Trap density and capture cross-section from the charging of an aluminium-implanted oxide

The problem

A capacitor consists of a metal gate, a layer of aluminium-implanted SiO₂ of thickness L = 70 nm, and a silicon substrate. Light lifts electrons from one electrode into the conduction band of the oxide (internal photoemission), and a bias drives them across. The fluence P is the number of electrons injected per unit area, and q is the elementary charge. The oxide is a model dielectric of permittivity ε, with an assumed ε/ε₀ = 3.9; the inferred values belong to this model.

At three fluences the injection is interrupted and two readings are taken. U_S is the change of gate voltage, relative to the uncharged oxide, that restores a chosen photocurrent from the silicon. U_G is the corresponding change for a photocurrent from the gate. Gate voltage is counted from the silicon. The readings are made for this exercise.

Reading | P (cm⁻²) | U_S (V) | U_G (V)
1 | P₁ = 3.0 × 10¹⁵ | 1.86 | -2.76
2 | 2P₁ = 6.0 × 10¹⁵ | 2.59 | -3.92
3 | 4P₁ = 1.2 × 10¹⁶ | 3.06 | -4.58

Each voltage has an independent error of standard deviation σ = 0.02 V, rounding included. The fluence scale has a relative uncertainty of 3 %, ε has an assumed one of 2 %, and L is taken as free of error.

Find the number of traps per area N, their capture cross-section s, their mean depth, and the initial capture probability per electron, with uncertainties.

Step 1. The filling law

Take the traps as fixed in number and position, initially empty, and able to hold one electron each. They share one constant cross-section: an empty trap exposed to a fluence dP captures with probability s dP. There is no emission, and no other charge builds up. Each electron crosses the oxide once unless captured, and its capture probability is small, so that every trap is taken to see the fluence P.

Predict: does the trapped density n grow in proportion to P?

Capture requires an empty trap, and N − n of these remain per area. Hence dn/dP = s(N − n). Separating variables with n(0) = 0 gives −ln(1 − n/N) = sP, or

n = N[1 − exp(−sP)].  (1)

The growth starts linearly and saturates at N. The capture probability per injected electron is dn/dP = Ns exp(−sP), with the initial value

η₀ = Ns.  (2)

The premise of equal fluence can be checked afterwards. At most n electrons per area are removed ahead of any trap, and n ≤ NsP, so the local fluence falls short of P by at most the fraction η₀.

Step 2. From voltages to charge

Treat both electrodes as ideal conductors. Let the photocurrent at fixed illumination be set by the field at the emitting interface, and let the readings leave n unchanged.

Predict: can n be found without knowing where the traps lie?

Place a sheet of charge −qn at distance x from the gate, and count fields positive from gate to silicon. By Gauss's law the fields on its gate and silicon sides obey E_G − E_S = qn/ε. Apart from a constant contact potential, the gate voltage is

V = E_G x + E_S(L − x) = E_S L + qnx/ε = E_G L − qn(L − x)/ε.

Restoring E_S therefore takes U_S = qnx/ε, and restoring E_G takes U_G = −qn(L − x)/ε. Their difference is independent of position:

D = U_S − U_G = qnL/ε,  x = L U_S/D.  (3)

For distributed traps, superposition makes x the centroid of the charge. All traps fill to the same fraction, so x is also their mean depth and stays constant.

The data give D₁ = 4.62 V, D₂ = 6.51 V and D₃ = 7.64 V.

Step 3. The inversion

Equations (1) and (3) give D = D∞[1 − exp(−sP)], with D∞ = qNL/ε.

Predict: which combination of D₁ and D₂ eliminates N?

Write u = sP₁ and y = exp(−u). Then D₁ = D∞(1 − y) and D₂ = D∞(1 − y²), so their ratio is 1 + y. It follows that

y = D₂/D₁ − 1,  s = −(ln y)/P₁,  D∞ = D₁/(1 − y),  N = εD∞/(qL).  (4)

A solution with finite positive s and N requires D₁ < D₂ < 2D₁, which the data satisfy. They give y = 0.409, u = 0.894 and D∞ = 7.82 V, and thus

s = 2.98 × 10⁻¹⁶ cm²,  N = 2.41 × 10¹² cm⁻²,  η₀ = 7.17 × 10⁻⁴.

The bound of Step 1 now shows that the loss of fluence inside the oxide is less than a tenth of the uncertainty of the fluence scale.

Step 4. How the voltage errors carry through

Work to first order in the errors, and add independent contributions in quadrature. Each D has the standard deviation σ_D = √2 σ = 0.028 V.

Predict: which is better determined, N or s? Is their product worse than both?

From (4), δy = [δD₂ − (1 + y)δD₁]/D₁. Inserting this in δs/s = −δy/(yu) and δN/N = δD₁/D₁ + δy/(1 − y) gives

δs/s = [(1 + y)δD₁ − δD₂]/(D₁yu),
δN/N = [δD₂ − 2yδD₁]/[D₁(1 − y)].  (5)

The relative standard deviations are

σ_s/s = σ_D √[1 + (1 + y)²]/(D₁yu) = 2.9 %,
σ_N/N = σ_D √(1 + 4y²)/[D₁(1 − y)] = 1.3 %.

Here N is the better determined. Each data error enters the two lines of (5) with opposite signs, so these lines must be added before squaring:

δη₀/η₀ = (AδD₁ + BδD₂)/D₁,
A = (1 + y)/(yu) − 2y/(1 − y),  B = 1/(1 − y) − 1/(yu).

The relative standard deviation of η₀ is σ_D √(A² + B²)/D₁ = 1.6 %, smaller than that of s. Treating N and s as independent would give 3.2 %.

For the depth, (3) gives δx = L(U_S δU_G − U_G δU_S)/D², so σ_x = Lσ √(U_S² + U_G²)/D². The three readings yield x = 28.18 ± 0.22 nm, 27.85 ± 0.16 nm and 28.04 ± 0.13 nm. The first two each differ from the third by less than the combined standard deviation, consistent with a constant centroid.

Step 5. Scale errors

Predict: does a miscalibrated fluence change N?

In (4), y and D∞ are built from voltages, so s ∝ 1/P₁ and N ∝ ε. The fluence error reaches s, the permittivity error reaches N, both reach η₀, and neither reaches x. Adding them in quadrature to the voltage contributions gives the full result.

Quantity | Value | Total relative uncertainty
N | 2.41 × 10¹² cm⁻² | 2.4 %
s | 2.98 × 10⁻¹⁶ cm² | 4.2 %
η₀ | 7.17 × 10⁻⁴ | 4.0 %

Step 6. A test of the model

Predict: what should D₃ be, given that it played no part in (4)?

At 4P₁ the law requires D∞(1 − y⁴) = D₂(1 + y²) = 7.60 V. The residual r = D₃ − D₂(1 + y²) has the error

δr = δD₃ − (1 + 2y + 3y²)δD₂ + 2y(1 + y)²δD₁.

The data give r = 0.04 V with a standard deviation of 0.08 V. The third reading is therefore consistent with a single cross-section.

Step 7. Choosing the fluence

Predict: at fixed σ_D, would a much shorter or a much longer run improve s?

Substituting D₁ = D∞(1 − y) gives σ_s/s = (σ_D/D∞)g(u), where

g(u) = √[1 + (1 + y)²]/[uy(1 − y)].

For u → 0, g behaves as √5/u², and so does the corresponding factor for N. Since A → 2 and B → −1/2, the factor for η₀ grows more slowly, as √17/(2u). A short run thus determines the product Ns better than either factor.

For large u, both readings approach D∞ and g grows as √2 exp(u)/u. Between these limits, numerical minimisation gives the smallest g at u = 1.57. For the inferred cross-section this means P₁ = 5.3 × 10¹⁵ cm⁻², which would lower the voltage contribution to σ_s/s from 2.9 % to 2.2 %.

The error of s passes through a broad minimum, that of N keeps falling as the run lengthens, and in a short run the product η₀ is far better determined than either factor. The curves are the first-order voltage contributions to the three relative standard deviations against u = sP₁, at fixed σ_D = 0.028 V and D∞ = 7.82 V. The vertical lines mark the present readings, u = 0.894, and the best choice for s, u = 1.57.

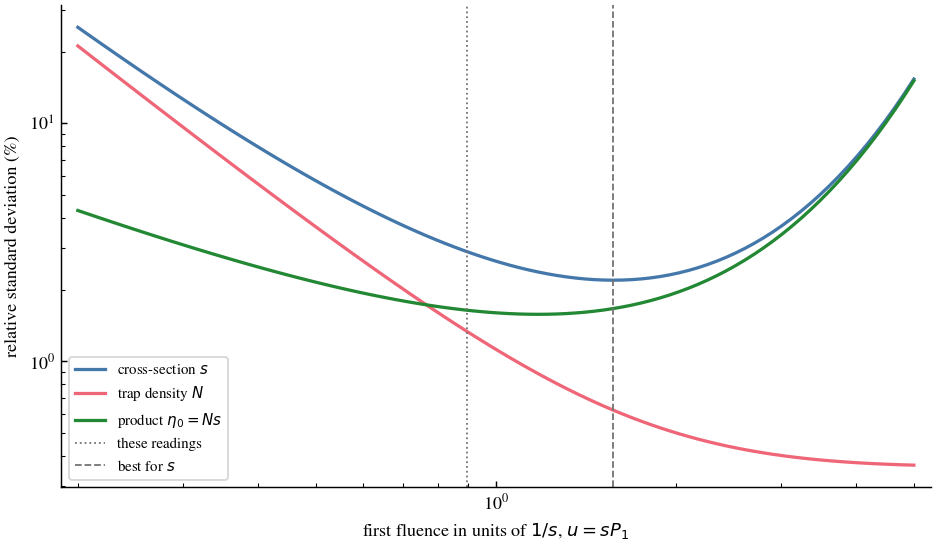

